\section*{How the DSO--PSO cancellation depends on a complete basis}

The orbital part of the indirect coupling between two nuclear spins has two terms. The diamagnetic spin--orbit (DSO) term is an average over the ground state, and the paramagnetic spin--orbit (PSO) term is a sum over excited states. At long range their parts that decay as the inverse square of the internuclear distance cancel, provided that the excited states form a complete set. We locate the step that uses completeness, derive the term that is left without it, and evaluate that term for a model of HD at equilibrium. At each question, write down an answer before reading on.

\subsection*{Premises and conventions}

We use atomic units with $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that $\mu_0/4\pi=\alpha^2$, where $\alpha$ is the fine-structure constant. The nuclei $K$ and $L$ are clamped point dipoles with moments $\mathbf M_K$ and $\mathbf M_L$. They lie at $\mathbf R_K=-d\,\mathbf e_z$ and $\mathbf R_L=+d\,\mathbf e_z$, a distance $R=2d$ apart. With $\mathbf r_K=\mathbf r-\mathbf R_K$, the vector potential of nucleus $K$ is
\begin{equation}
\mathbf A_K(\mathbf r)=\alpha^2\,\frac{\mathbf M_K\times\mathbf r_K}{r_K^3},
\qquad \nabla\cdot\mathbf A_K=0,
\label{eq:A}
\end{equation}
and likewise for $L$.

The electrons have the nonrelativistic Hamiltonian $H=\frac12\sum_i p_i^2+U$, where $U$ is a real function of their positions. The ground state $|0\rangle$ is a real, nondegenerate singlet with energy $E_0$ and electron density $\rho$. The interaction of the nuclear moments with the electron spins is left out, so ``coupling'' means the orbital coupling throughout.

Replacing $\mathbf p$ by $\mathbf p+\mathbf A_K+\mathbf A_L$ adds to $H$ the operator $V_K=\sum_i\mathbf A_K(\mathbf r_i)\cdot\mathbf p_i$, its partner $V_L$, and terms quadratic in the potentials, among them $\sum_i\mathbf A_K(\mathbf r_i)\cdot\mathbf A_L(\mathbf r_i)$. The operator $V_K$ is Hermitian and purely imaginary, so $\langle0|V_K|0\rangle=0$. Define
\begin{equation}
W=H-E_0,\qquad G=\sum_{n\neq0}\frac{|n\rangle\langle n|}{E_n-E_0},
\end{equation}
where the sum runs over all excited eigenstates and includes any continuum. Second-order perturbation theory gives the energy that is bilinear in the two moments:
\begin{equation}
E[\mathbf A_K,\mathbf A_L]=\int\rho\,\mathbf A_K\cdot\mathbf A_L\,d^3r
-2\,\mathrm{Re}\,\langle0|V_K\,G\,V_L|0\rangle .
\label{eq:E}
\end{equation}
The first term is the DSO energy and the second is the PSO energy. The isotropic reduced coupling $\mathcal K$ is the mean of $E$ over the three cases $\mathbf M_K=\mathbf M_L=\mathbf e_x,\mathbf e_y,\mathbf e_z$. Its atomic unit is $E_h/(2\mu_B)^2$. For nuclei with $g$ factors $g_K$ and $g_L$, the coupling expressed as a frequency is $J=g_Kg_L\mu_N^2\mathcal K/h$.

\subsection*{The sign rule}

\paragraph{Predict.} The density is nowhere negative. Can the DSO coupling be negative, and if so, which region of space makes it so?

\medskip
Summing $(\mathbf e\times\mathbf r_K)\cdot(\mathbf e\times\mathbf r_L)=\mathbf r_K\cdot\mathbf r_L-(\mathbf e\cdot\mathbf r_K)(\mathbf e\cdot\mathbf r_L)$ over the three unit vectors gives $2\,\mathbf r_K\cdot\mathbf r_L$. Therefore
\begin{equation}
\mathcal K_{\mathrm{DSO}}=\frac{2\alpha^4}{3}\int\rho\,\frac{\mathbf r_K\cdot\mathbf r_L}{r_K^3\,r_L^3}\,d^3r,
\qquad \mathbf r_K\cdot\mathbf r_L=r^2-d^2 .
\label{eq:dso}
\end{equation}
The scalar product changes sign at $r=d$. Density inside the sphere with diameter $KL$ contributes negatively, and density outside it contributes positively. No excited state appears in Eq.~\eqref{eq:dso}, so the sign rule does not depend on completeness.

\subsection*{The leading term at long range}

Suppose that the electrons form two independent groups, one around each nucleus, each of fixed shape and of size $\ell\ll R$. The energy is then a sum over the groups. We treat the group at $K$; the other follows by exchanging the labels.

\paragraph{Predict.} The magnetic field of $L$ falls off as $R^{-3}$. Does the DSO coupling fall off with the same power?

\medskip
Equation~\eqref{eq:E} contains the potential of $L$, which falls off as $R^{-2}$. Split it into its value at $K$ and a remainder:
\begin{equation}
\mathbf A_L=\mathbf c+(\mathbf A_L-\mathbf c),\qquad
\mathbf c=\mathbf A_L(\mathbf R_K)=-\frac{\alpha^2}{R^2}\,\mathbf M_L\times\mathbf e_z .
\label{eq:split}
\end{equation}
Across the group the remainder is of order $\ell/R^3$, and since $E$ is linear in $\mathbf A_L$, it contributes at order $R^{-3}$. The uniform part $\mathbf c$, marked by a superscript u, replaces $\mathbf r_L/r_L^3$ in Eq.~\eqref{eq:dso} by $-\mathbf e_z/R^2$:
\begin{equation}
\mathcal K^{\mathrm u}_{\mathrm{DSO}}=-\frac{2\alpha^4}{3}\,\frac{F}{R^2},
\qquad F=\int\rho\,\frac{z_K}{r_K^3}\,d^3r,
\label{eq:Ku}
\end{equation}
with $z_K=z+d$. Here $F$ is the axial electric field that the electrons produce at $K$. The DSO coupling of the group thus decays as $R^{-2}$ if $F\neq0$. For a group that is spherical about $K$, $F$ vanishes and this term is absent.

\subsection*{Where completeness enters}

\paragraph{Predict.} A constant vector potential has no curl and describes no magnetic field. What must the PSO term do with $\mathbf c$, and how can the energy denominators in $G$ be removed to show it?

\medskip
Let $V_c=\sum_i\mathbf c\cdot\mathbf p_i$ and $X=\sum_i\mathbf c\cdot\mathbf r_i$. Because $U$ commutes with $X$, we have $[H,X]=-iV_c$. Acting on the ground state gives
\begin{equation}
V_c|0\rangle=iW|u\rangle,\qquad
|u\rangle=X|0\rangle-|0\rangle\langle0|X|0\rangle .
\label{eq:hyper}
\end{equation}
Projection on an eigenstate yields the hypervirial relation $\langle n|V_c|0\rangle=i(E_n-E_0)\langle n|u\rangle$, whose energy factor cancels the denominator in $G$. Hence
\begin{equation}
G\,V_c|0\rangle=i\sum_{n\neq0}|n\rangle\langle n|u\rangle=i|u\rangle .
\label{eq:closure}
\end{equation}
This is the step that uses completeness. It rests on two properties of the states $|n\rangle$: they are eigenstates of $H$, and together they reproduce $|u\rangle$.

The rest is a commutator. With $\langle0|V_K|0\rangle=0$ and $[V_K,X]=-i\sum_i\mathbf A_K(\mathbf r_i)\cdot\mathbf c$, we find
\begin{equation}
2\,\mathrm{Re}\,\bigl(i\langle0|V_K|u\rangle\bigr)=i\langle0|[V_K,X]|0\rangle
=\int\rho\,\mathbf A_K\cdot\mathbf c\,d^3r .
\label{eq:sumrule}
\end{equation}
By Eq.~\eqref{eq:closure}, the PSO energy of the uniform part is minus the left side. The right side is its DSO energy. Therefore
\begin{equation}
E[\mathbf A_K,\mathbf c]=0,\qquad
\mathcal K^{\mathrm u}_{\mathrm{PSO}}=-\mathcal K^{\mathrm u}_{\mathrm{DSO}} .
\label{eq:cancel}
\end{equation}
The two $R^{-2}$ terms cancel, and the sum of DSO and PSO decays at least as fast as $R^{-3}$.

\subsection*{The correction in a finite basis}

Now restrict the states to a finite trial space. We keep the true ground state $|0\rangle$ in that space, so that $\rho$ and the DSO term are unchanged and the effect of missing excited states is isolated. Diagonalising $W$ within the space gives orthonormal states $|\tilde n\rangle$, orthogonal to $|0\rangle$, with excitation energies $w_n>0$. In Eq.~\eqref{eq:E}, $G$ is replaced by
\begin{equation}
\tilde G=\sum_n\frac{|\tilde n\rangle\langle\tilde n|}{w_n},
\end{equation}
and we write $\tilde E$ for the resulting energy. Decompose $|u\rangle=|u_\parallel\rangle+|\xi\rangle$, where $|u_\parallel\rangle$ lies in the trial space and $|\xi\rangle$ is orthogonal to it.

\paragraph{Predict.} Is the error in the cancellation of first or of second order in the missing part $|\xi\rangle$? With which power of $R$ does it decay?

\medskip
The DSO energy is still given by Eq.~\eqref{eq:sumrule}. By Eq.~\eqref{eq:hyper}, the PSO energy is now $-2\,\mathrm{Re}\,(i\langle0|V_K\tilde GW|u\rangle)$. Their sum contains $(1-\tilde GW)|u\rangle$. Since $\langle\tilde m|W|\tilde n\rangle=w_n\delta_{mn}$, the operator $\tilde GW$ returns each $|\tilde n\rangle$ unchanged, and $|u_\parallel\rangle$ drops out. What remains is
\begin{equation}
\tilde E[\mathbf A_K,\mathbf c]
=2\,\mathrm{Re}\,\bigl(i\langle0|V_K\,(1-\tilde GW)|\xi\rangle\bigr).
\label{eq:residual}
\end{equation}
This is the correction to Eq.~\eqref{eq:cancel}. Its two parts match the two properties used in Eq.~\eqref{eq:closure}. The term with the unit operator is the piece of $|u\rangle$ that the finite sum fails to reproduce. The term with $\tilde GW$ comes from the change in the hypervirial relation, which now reads
\begin{equation}
\langle\tilde n|V_c|0\rangle=iw_n\langle\tilde n|u\rangle+i\langle\tilde n|W|\xi\rangle .
\end{equation}

The correction is linear in $|\xi\rangle$, which is proportional to $\mathbf c$ and hence to $R^{-2}$. For a group of fixed shape with a fixed trial space, the other factors do not depend on $R$. Unless its coefficient vanishes, the correction therefore exceeds the true $R^{-3}$ remainder at sufficiently large distance. Equation~\eqref{eq:residual} also shows that less than completeness suffices: the cancellation survives in any trial space that contains $|0\rangle$ and $X|0\rangle$.

To measure the correction, let $f$ be the fraction of the uniform DSO term that the finite PSO sum cancels, $\tilde{\mathcal K}^{\mathrm u}_{\mathrm{PSO}}=-f\,\mathcal K^{\mathrm u}_{\mathrm{DSO}}$. The isotropic correction is then
\begin{equation}
\Delta\mathcal K=(1-f)\,\mathcal K^{\mathrm u}_{\mathrm{DSO}} .
\label{eq:DK}
\end{equation}

\paragraph{Predict.} A basis could also be tested with a constant potential in both arguments, since $E[\mathbf c,\mathbf c]$ vanishes by the same proof. Is the error in that test of the same order in $|\xi\rangle$?

\medskip
Put $V_c$ in place of $V_K$ in Eq.~\eqref{eq:residual} and use $\langle0|V_c=-i\langle u|W$. The Hermitian operator $W-W\tilde GW$ annihilates $|u_\parallel\rangle$, so
\begin{equation}
\tilde E[\mathbf c,\mathbf c]=2\,\langle\xi|W-W\tilde GW|\xi\rangle .
\label{eq:diag}
\end{equation}
This error is quadratic in $|\xi\rangle$, whereas the error in the coupling is linear.

\subsection*{HD at equilibrium: the term to be cancelled}

Let $K$ be the proton and $L$ the deuteron. They share one pair of electrons, so the premise of two separate groups does not hold. However, Eq.~\eqref{eq:split} is an identity, and the derivations of Eqs.~\eqref{eq:cancel} and \eqref{eq:residual} did not use the size of $R$. The correction thus keeps a definite meaning: $\Delta\mathcal K$ is the finite-basis coupling computed with $\mathbf A_L$ minus that computed with $\mathbf A_L-\mathbf c$. It is the basis error of the uniform part, and it vanishes in a complete basis. All values of $\Delta\mathcal K$ below refer to this split at $K$.

\paragraph{Predict.} Equation~\eqref{eq:Ku} needs the electric field of the electrons at the proton. Can it be found at equilibrium without a wave function?

\medskip
By the Hellmann--Feynman theorem, the force on a clamped nucleus in an electronic eigenstate is the electrostatic force of the electrons and of the other nucleus. Both nuclei have unit charge, so the axial force on $K$ is $F-1/R^2$. It vanishes at equilibrium, which gives
\begin{equation}
F=\frac1{R^2},\qquad
\mathcal K^{\mathrm u}_{\mathrm{DSO}}=-\frac{2\alpha^4}{3R^4},\qquad
\Delta\mathcal K=-\frac{2\alpha^4}{3R^4}\,(1-f).
\label{eq:eq}
\end{equation}
These relations hold at the equilibrium distance and are not a law of decay.

For a model of HD we assume the round values $R=1.4\,a_0$, $g_K=5.6$ and $g_L=0.86$; the numbers that follow belong to this model. A reduced coupling of $\alpha^4$ atomic units then corresponds to $J=6.66$~Hz. The term to be cancelled is $\mathcal K^{\mathrm u}_{\mathrm{DSO}}=-0.174\,\alpha^4$, or $-1.16$~Hz.

\paragraph{Predict.} Take a trial space of any size whose states are all invariant under rotation about the bond, as are states built from $s$ functions on the two nuclei. What is $f$?

\medskip
The vector $\mathbf c$ is perpendicular to the bond, so $V_c|0\rangle$ has one unit of angular momentum about the axis. It is orthogonal to every state of this space. Hence $\tilde GV_c|0\rangle=0$ and $f=0$, and the correction is the whole $-1.16$~Hz. Reducing it requires functions of $\pi$ symmetry.

\subsection*{A solvable model for the electrons}

To follow the effect of such functions, we assume two noninteracting electrons in the well $\frac12\omega^2r^2$, centred at the bond midpoint. Both occupy the orbital
\begin{equation}
\varphi=(\omega/\pi)^{3/4}e^{-\omega r^2/2},\qquad \rho=2\varphi^2,
\end{equation}
whose energy is $3\omega/2$. We fix $\omega$ by requiring that this density satisfy the equilibrium condition $F=1/R^2$.

The fraction of a Gaussian $e^{-\gamma r^2}$ that lies within the radius $d$ is $q(\gamma d^2)$, where
\begin{equation}
q(t)=\mathrm{erf}\sqrt t-2\sqrt{t/\pi}\;e^{-t}.
\end{equation}
Gauss's law then gives its field at $K$:
\begin{equation}
\int e^{-\gamma r^2}\frac{z_K}{r_K^3}\,d^3r
=\Bigl(\frac\pi\gamma\Bigr)^{3/2}\frac{q(\gamma d^2)}{d^2}.
\label{eq:gauss}
\end{equation}
Thus $F=2q(t_0)/d^2$ with $t_0=\omega d^2$, and the equilibrium condition becomes $q(t_0)=1/8$. Its root is $t_0=0.346$, so $\omega=0.706$ atomic units.

\paragraph{Predict.} One eighth of the model density lies inside the sphere of the sign rule. Must the positive contribution from outside dominate the DSO coupling?

\medskip
With $\mu=\cos\theta$ we have $r_K^2r_L^2=(r^2+d^2)^2-4r^2d^2\mu^2$. The angular average of the weight in Eq.~\eqref{eq:dso} is
\begin{equation}
\int_0^1\frac{(r^2-d^2)\,d\mu}{[(r^2+d^2)^2-4r^2d^2\mu^2]^{3/2}}
=\frac{\mathrm{sgn}(r-d)}{(r^2+d^2)^2},
\end{equation}
so that, for a density spherical about the midpoint,
\begin{equation}
\mathcal K_{\mathrm{DSO}}=\frac{2\alpha^4}{3}\int_0^\infty
4\pi r^2\rho(r)\,\frac{\mathrm{sgn}(r-d)}{(r^2+d^2)^2}\,dr .
\end{equation}
The weight falls off as $r^{-4}$, which offsets the larger amount of density outside. Numerical integration gives $-2.05$~Hz from inside the sphere and $+2.04$~Hz from outside. In this model the two differ in magnitude by less than one per cent, and we use the inner contribution as the scale of the DSO term.

\subsection*{One pair of $p$ functions}

Let the trial space consist of $|0\rangle$ and the singlet states in which one electron is promoted to the normalised orbital
\begin{equation}
\chi=\sqrt{2\lambda\omega}\,\Bigl(\frac{\lambda\omega}{\pi}\Bigr)^{3/4}x\,e^{-\lambda\omega r^2/2}
\end{equation}
or to its partner with $y$ in place of $x$. The positive number $\lambda$ is the ratio of the exponent of $\chi$ to that of $\varphi$.

\paragraph{Predict.} For which $\lambda$ does Eq.~\eqref{eq:residual} guarantee $f=1$? Can another value of $\lambda$ give $f>1$?

\medskip
Take both moments along $\mathbf e_y$. Then $\mathbf c=-\alpha^2\mathbf e_x/R^2$ and $\mathbf A_K=\alpha^2(z_K\mathbf e_x-x\,\mathbf e_z)/r_K^3$, and the uniform DSO energy is $-\alpha^4F/R^2$. Moments along $\mathbf e_x$ give the same energies by symmetry, and moments along $\mathbf e_z$ give $\mathbf c=0$, so this one case determines $f$. The state $|u\rangle$ is a promotion to $x\varphi$, which is proportional to $\chi$ at $\lambda=1$. There $|\xi\rangle=0$ and $f=1$.

For general $\lambda$, use $\mathbf p\,\varphi=i\omega\mathbf r\,\varphi$ and $z_K-z=d$. The one-electron parts of the two operators act as
\begin{equation}
V_c\,\varphi=-\frac{i\alpha^2\omega}{R^2}\,x\varphi,\qquad
V_K\,\varphi=i\alpha^2\omega d\,\frac{x}{r_K^3}\,\varphi .
\end{equation}
We need the excitation energy and two integrals. The kinetic and potential energies of $\chi$ are $5\lambda\omega/4$ and $5\omega/4\lambda$, so the excitation energy is
\begin{equation}
w=\frac\omega4\Bigl(5\lambda+\frac5\lambda-6\Bigr).
\end{equation}
The first integral is a Gaussian moment,
\begin{equation}
S=\langle\chi|x|\varphi\rangle=\frac{s}{\sqrt{2\omega}},\qquad
s=\Bigl(\frac{2\sqrt\lambda}{1+\lambda}\Bigr)^{5/2},
\end{equation}
where $s$ is the overlap of $\chi$ with the normalised function $x\varphi$.

The second integral is $T=\langle\chi|x/r_K^3|\varphi\rangle$. The product $\chi\varphi$ is proportional to $x\,e^{-\gamma r^2}$ with $\gamma=\omega(1+\lambda)/2$. Since $\mathbf A_K$ has no divergence, the integral of $\mathbf A_K\cdot\nabla(x\,e^{-\gamma r^2})$ vanishes, which means
\begin{equation}
2\gamma d\int e^{-\gamma r^2}\frac{x^2}{r_K^3}\,d^3r
=\int e^{-\gamma r^2}\frac{z_K}{r_K^3}\,d^3r .
\end{equation}
Insert Eq.~\eqref{eq:gauss} and divide by $\int x^2e^{-\gamma r^2}d^3r=(\pi/\gamma)^{3/2}/2\gamma$. The result is $T=S\,q(\gamma d^2)/d^3$.

Each matrix element between $|0\rangle$ and the singlet excited state is $\sqrt2$ times its one-electron value. The uniform PSO energy is therefore
\begin{equation}
\frac{4\alpha^4\omega^2d\,S\,T}{R^2w}
=\frac{2\alpha^4}{R^2d^2}\,\frac{s^2\omega}{w}\,q(\gamma d^2).
\end{equation}
Dividing by $\alpha^4F/R^2=2\alpha^4q(t_0)/(R^2d^2)$ gives
\begin{equation}
f=f_0\,\frac{q\bigl((1+\lambda)t_0/2\bigr)}{q(t_0)},\qquad
f_0=\frac{s^2\omega}{w}=\Bigl(\frac{2\sqrt\lambda}{1+\lambda}\Bigr)^{5}\frac{4}{5\lambda+5/\lambda-6}.
\label{eq:f}
\end{equation}
The same steps with $V_c$ in both places give $\tilde E[\mathbf c,\mathbf c]=2|\mathbf c|^2(1-f_0)$, so $f_0$ is the fraction cancelled in the test of Eq.~\eqref{eq:diag}. It cannot exceed 1, because $s\le1$ and $w\ge\omega$.

Near $\lambda=1$, the missing fraction $\langle\xi|\xi\rangle/\langle u|u\rangle=1-s^2$ is $\frac58(\lambda-1)^2$ to leading order, so the norm of $|\xi\rangle$ is proportional to $|\lambda-1|$. The defect $1-f_0$ starts as $\frac{15}8(\lambda-1)^2$, quadratic as Eq.~\eqref{eq:diag} requires. The ratio of the two values of $q$ has a linear term. With $q'(t)=2\sqrt{t/\pi}\,e^{-t}$ and $q(t_0)=1/8$, we obtain $f=1+\kappa(\lambda-1)+\dots$ and
\begin{equation}
\Delta\mathcal K=\frac{2\alpha^4}{3R^4}\,\kappa\,(\lambda-1)+O\bigl((\lambda-1)^2\bigr),
\qquad \kappa=\frac{8\,t_0^{3/2}e^{-t_0}}{\sqrt\pi}.
\label{eq:linear}
\end{equation}
Here $\kappa=0.650$, and the first-order correction to $J$ is $(\lambda-1)$ times $0.752$~Hz. A function that is slightly too compact, with $\lambda$ just above 1, gives $f>1$: the PSO term then cancels more than the DSO term supplies. The correction can have either sign.

\subsection*{The size of the correction}

The table evaluates Eqs.~\eqref{eq:eq} and \eqref{eq:f} for five assumed exponent ratios. The last column is $\Delta\mathcal K$ expressed as a frequency.

\begin{center}
\begin{tabular}{cccc}
\hline
$\lambda$ & $f_0$ & $f$ & $\Delta J$ (Hz)\\
\hline
$0.5$ & $0.4584$ & $0.3131$ & $-0.794$\\
$1.02$ & $0.9993$ & $1.0123$ & $0.014$\\
$1.2$ & $0.9403$ & $1.0634$ & $0.073$\\
$2$ & $0.4584$ & $0.7631$ & $-0.274$\\
$4$ & $0.0859$ & $0.2543$ & $-0.862$\\
\hline
\end{tabular}
\end{center}

At $\lambda=1.02$, the linear term of Eq.~\eqref{eq:linear} gives $0.015$~Hz, within a tenth of the tabulated value. In that row $|1-f|$ is more than ten times $1-f_0$, so the test with two constant potentials understates the fractional error of the cancellation.

\paragraph{Predict.} The correction changes sign between $\lambda=1.2$ and $\lambda=2$. Does the trial space contain $|u\rangle$ at the point where it vanishes?

\medskip
It does not. Solving $f=1$ in this interval gives $\lambda=1.48$, where the missing fraction $1-s^2$ is $9.2$\,\% and $f_0=0.758$. Equation~\eqref{eq:residual} is a single matrix element, and it can pass through zero while $|\xi\rangle$ does not. A successful cancellation is thus no proof of a complete basis.

The exponent ratio $\lambda$ is varied continuously in the figure, which shows the cancelled fractions $f$ and $f_0$ of Eq.~\eqref{eq:f} at fixed $R=1.4\,a_0$ and $\omega=0.706$ atomic units. The fraction $f_0$ of the test with two constant potentials only touches 1, at its maximum at $\lambda=1$, where $|\xi\rangle=0$. The fraction $f$ of the coupling crosses 1 there with slope $\kappa$, overshoots, and crosses again at $\lambda=1.48$, where the trial space does not contain $|u\rangle$.

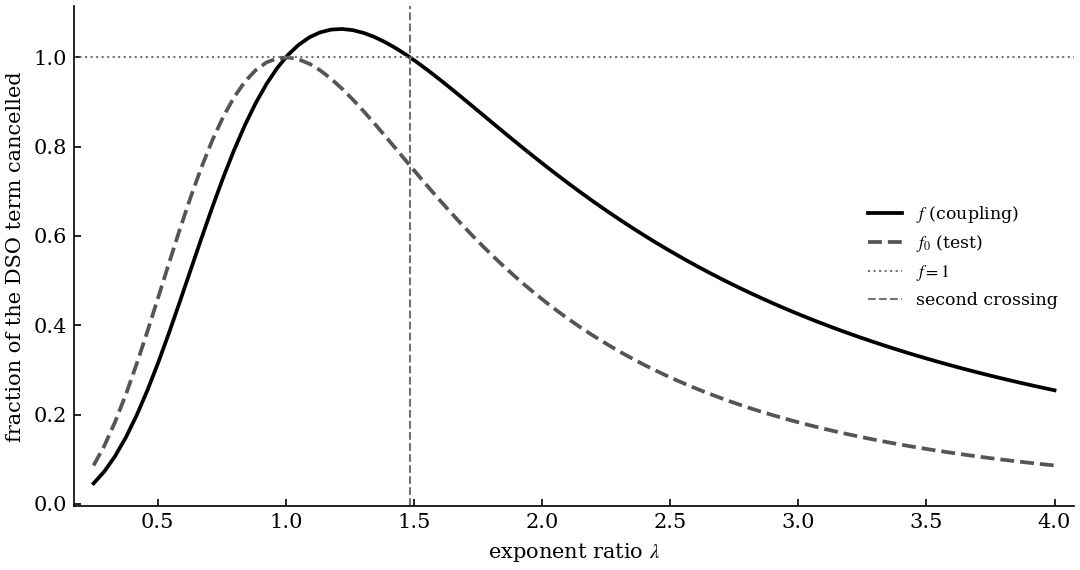

For clamped point nuclei at equilibrium and a trial space that contains the true ground state, the correction in HD is $-(2\alpha^4/3R^4)(1-f)$. With the assumed bond length and $g$ factors it is $-1.16$~Hz when the space has no $\pi$ functions. In the harmonic model, one pair of $p$ functions with $\lambda=2$ reduces it to $-0.274$~Hz. That is $24$\,\% of the term that should have cancelled, and $13$\,\% of the DSO contribution from inside the sphere with diameter $KL$.